APPARENT ACTIVATION ENERGY OF PHOTON-ENHANCED OXIDATION OF SILICON
Comments on the lines of the derivation

Each comment opens with the line it explains. Energies are per particle, k is the Boltzmann constant, T is the absolute temperature of the wafer, and β = 1/(kT).

[1] "R = Rt + Rp"

Let x be the oxide thickness and R = dx/dt the growth rate at a stated thickness, gas composition, pressure and lamp power.

First premise: the thermal path and the photon-driven path are independent. At the stated thickness the thermal path adds Rt dt in a short time dt, the photon-driven path adds Rp dt, and neither rate is altered by the presence of the other. The two increments add, so dx = (Rt + Rp) dt. Division by dt gives the line.

Second premise: each path follows an Arrhenius law,

  Rt = At exp(−Et β),
  Rp = Ap exp(−Ep β),

with positive prefactors At and Ap that do not depend on temperature, and with Et > Ep. If the rates depend on thickness, At and Ap are the values at the stated thickness. Ap also depends on the lamp power, which stays fixed until comment 9.

[2] "E = −d ln R/dβ"

This is the definition of the local apparent activation energy. It is chosen so that a single Arrhenius path returns its own energy. For R = A exp(−Eβ), and with R0 any constant reference rate,

  ln(R/R0) = ln(A/R0) − Eβ,

and the derivative with respect to β is −E. The reference rate makes the argument of the logarithm a pure number. It drops out on differentiation, which is why it can be left unwritten.

The derivative is taken at fixed thickness, gas and lamp power. Since dβ/dT = −1/(kT²), the same definition reads

  E = kT² d ln R/dT.

On a plot of ln R against 1/T the slope is therefore −E/k.

[3] "Hence E = (Rt Et + Rp Ep)/(Rt + Rp)"

The logarithm of a sum does not split into a sum of logarithms, so the chain rule is needed:

  d ln R/dβ = (1/R) dR/dβ.

Each exponential reproduces itself when differentiated:

  dRt/dβ = −Et Rt,
  dRp/dβ = −Ep Rp.

Adding these gives dR/dβ = −(Rt Et + Rp Ep). Dividing by R = Rt + Rp and changing the sign yields

  E = (Rt Et + Rp Ep)/(Rt + Rp).

This is the main result.

[4] "E is a weighted mean"

Define the shares of the growth rate

  wt = Rt/R,  wp = Rp/R.

Both are positive and they sum to 1. With Δ = Et − Ep > 0 the result becomes

  E = Et − wp Δ = Ep + wt Δ.

So Ep < E < Et at every finite temperature above zero. The weights are the rates at the temperature in question, not the prefactors. The difference between the two choices is a Boltzmann factor, as the ratio of the rates shows:

  q = Rp/Rt = (Ap/At) exp(Δβ).

Dividing numerator and denominator of the main result by Rt gives a form with a single variable,

  E = (Et + q Ep)/(1 + q).

[5] "E rises with temperature"

The two energies are constants, so E can change through the shares alone. From comment 4, dq/dβ = Δq and wp = q/(1 + q). Therefore

  dwp/dβ = Δq/(1 + q)² = Δ wt wp,

where the last step uses wt = 1/(1 + q). Inserting this into E = Et − wp Δ gives

  dE/dβ = −Δ² wt wp < 0.

Because β falls when T rises, E rises with T. The same line fixes the shape of the Arrhenius plot:

  d² ln R/dβ² = −dE/dβ = Δ² wt wp > 0.

The curve of ln R against β is convex: it is steep on the hot side and flattens towards the cold side.

[6] "E moves from Ep when cold to Et when hot"

The two ends are not alike, and the hot one needs a condition.

Cold end: as T → 0, β → ∞ and q → ∞ because Δ > 0. Then E → Ep, whatever the positive ratio Ap/At.

Hot end: as T → ∞, β → 0 and q does not vanish. It tends to ρ = Ap/At, so

  E → (Et + ρ Ep)/(1 + ρ) = Et − Δρ/(1 + ρ).

The formal high-temperature value thus lies below Et by Δρ/(1 + ρ). This gap is smaller than Δρ, and it closes as ρ → 0. The statement "E approaches Et at high temperature" therefore carries the further premise Ap ≪ At.

[7] "The two paths change places at T×"

Setting q = 1 gives exp(Δβ×) = At/Ap, hence

  β× = ln(At/Ap)/Δ,
  T× = Δ/[k ln(At/Ap)].

This is a finite positive temperature if At > Ap. If Ap ≥ At, then q > 1 at every finite temperature and the photon-driven path leads throughout. At T× the shares are equal and E = (Et + Ep)/2.

Eliminating the prefactors in favour of β× gives q = exp[Δ(β − β×)] and

  E = Ep + Δ/{1 + exp[Δ(β − β×)]}.

The passage from one energy to the other is a smooth step in β, centred on β×. On the hot side Et − E = Δq/(1 + q) < Δq. On the cold side E − Ep = Δ/(1 + q) < Δ/q. For a chosen tolerance δ > 0 it is therefore sufficient that Δq ≤ δ for Et to describe the slope on the hot side, and that Δ/q ≤ δ for Ep to describe it on the cold side.

[8] "E from two temperatures"

A slope drawn between two points is not the local E. Let T1 < T2, so that β1 > β2, and define

  Ē = ln[R(T2)/R(T1)]/(β1 − β2).

Integrating the definition −d ln R/dβ = E from β2 to β1 gives

  ln[R(T2)/R(T1)] = ∫ E dβ, from β2 to β1.

So Ē is the mean of E over the interval, taken uniformly in β and not in T. As E decreases strictly with β, Ē lies strictly between E(T1) and E(T2).

[9] "At fixed lamp power"

Third premise: at fixed wafer temperature, lamp spectrum and geometry, the photon-driven rate is proportional to the lamp power P. Then Ap = P b, with b independent of P and T.

Suppose that P is allowed to change along with T during a temperature series. The product rule adds a term:

  dRp/dβ = −Ep Rp + Rp d ln P/dβ.

The measured slope then becomes

  −d ln R/dβ = (Rt Et + Rp Ep)/(Rt + Rp) − wp d ln P/dβ.

If the power is raised together with the temperature, d ln P/dβ is negative and the slope exceeds E. The extra part describes the lamp setting and not an energy of either path. Holding P fixed removes it.

[10] "More light lowers E"

Now hold the wafer at one temperature and multiply the lamp power by g > 1. Holding the temperature means that any heating by the lamp is compensated by the temperature control. Then Rt is unchanged, Rp becomes gRp, and q becomes gq:

  E(g) = (Et + gq Ep)/(1 + gq).

Here q is the ratio of the rates before the change. The photon share moves from q/(1 + q) to gq/(1 + gq). The difference of these shares is

  [gq(1 + q) − q(1 + gq)]/[(1 + q)(1 + gq)] = (g − 1)q/[(1 + q)(1 + gq)].

Since E = Et − wp Δ, the apparent energy falls by

  D = E(1) − E(g) = Δ(g − 1)q/[(1 + q)(1 + gq)].

No barrier has been lowered: Et and Ep are the same before and after. What has changed is the share of each path in the growth.

The crossover moves too. Replacing Ap by gAp in comment 7 gives

  β×(g) = β× − (ln g)/Δ.

As long as gAp < At, the new crossover temperature is finite and higher than the old one.

[11] "The fall has a ceiling"

Divide numerator and denominator of D by q:

  D = Δ(g − 1)/(1 + g + gq + 1/q).

The sum gq + 1/q is at least 2√g, by the inequality between arithmetic and geometric means, with equality at q = 1/√g. The denominator is then at least (1 + √g)². With g − 1 = (√g − 1)(√g + 1) this gives

  D ≤ Δ(√g − 1)/(√g + 1).

The ceiling is reached when the thermal rate is the geometric mean of the photon-driven rates before and after: q = 1/√g means Rt = √g Rp = √(Rp · gRp). If one path dominates both before and after the change, so that q ≪ 1/g or q ≫ 1, the formula for D gives a fall much smaller than Δ.

[12] "Tenfold lamp power at 800 °C"

Take a model silicon wafer held at 800 °C, that is T = 1073.15 K and kT = 0.09248 eV. The lamp power is raised by the factor g = 10. The following parameters are assumed and belong to the model:

  Et = 2.0 eV
  Ep = 0.5 eV
  Rt = 0.0008 nm/s at this temperature
  Rp = 0.0002 nm/s at this temperature and the initial power

Hence Δ = 1.5 eV and q = 0.25.

Before the increase, the photon share is wp = 0.200 and

  E = 2.0 eV − 0.200 × 1.5 eV = 1.70 eV.

After the increase, Rp is 0.0020 nm/s, the photon share is 0.714 and

  E = 2.0 eV − 0.714 × 1.5 eV = 0.929 eV.

The apparent energy falls by 0.771 eV, under the ceiling of 0.779 eV from comment 11. The total growth rate rises by the factor 2.80, less than the factor in lamp power, because the thermal part does not respond to the light.

The crossover accounts for the change of regime. From q = (Ap/At) exp(Δβ),

  ln(At/Ap) = Δ/(kT) − ln q = 17.6

at the initial power. This gives T× = 988.7 K before the increase and T× = 1137 K after it. The wafer temperature lies between the two: the thermal path leads before the increase, the photon-driven path after it. At the higher power the formal high-temperature value of E lies 3.4 × 10⁻⁷ eV below Et, so in this model the hot end of the curve still leads to Et within that gap.

The plot below shows E against T for the initial and the tenfold lamp power, with Et = 2.0 eV, Ep = 0.5 eV and the prefactors fixed by the assumed rates at 800 °C. Each curve crosses the horizontal line at its own T×, and the added light shifts the step to higher temperature. Along the vertical line, at the temperature of the model wafer, E falls from 1.70 eV to 0.929 eV, although both curves run between the same two energies.

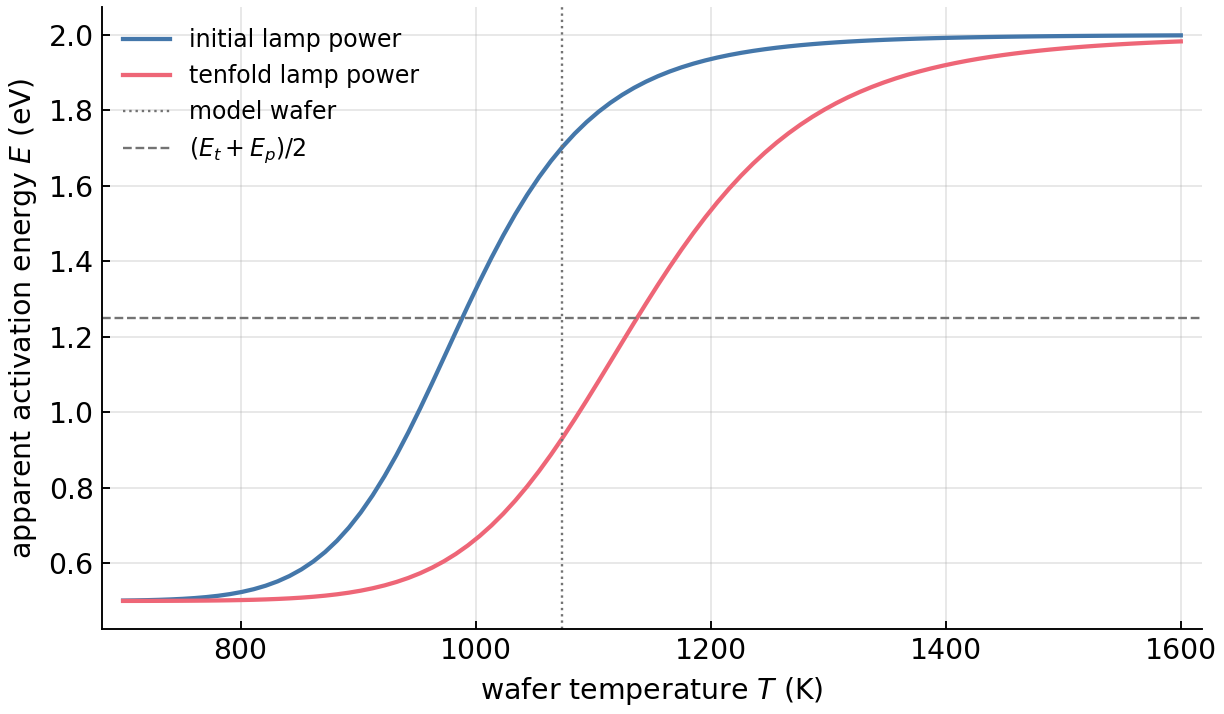

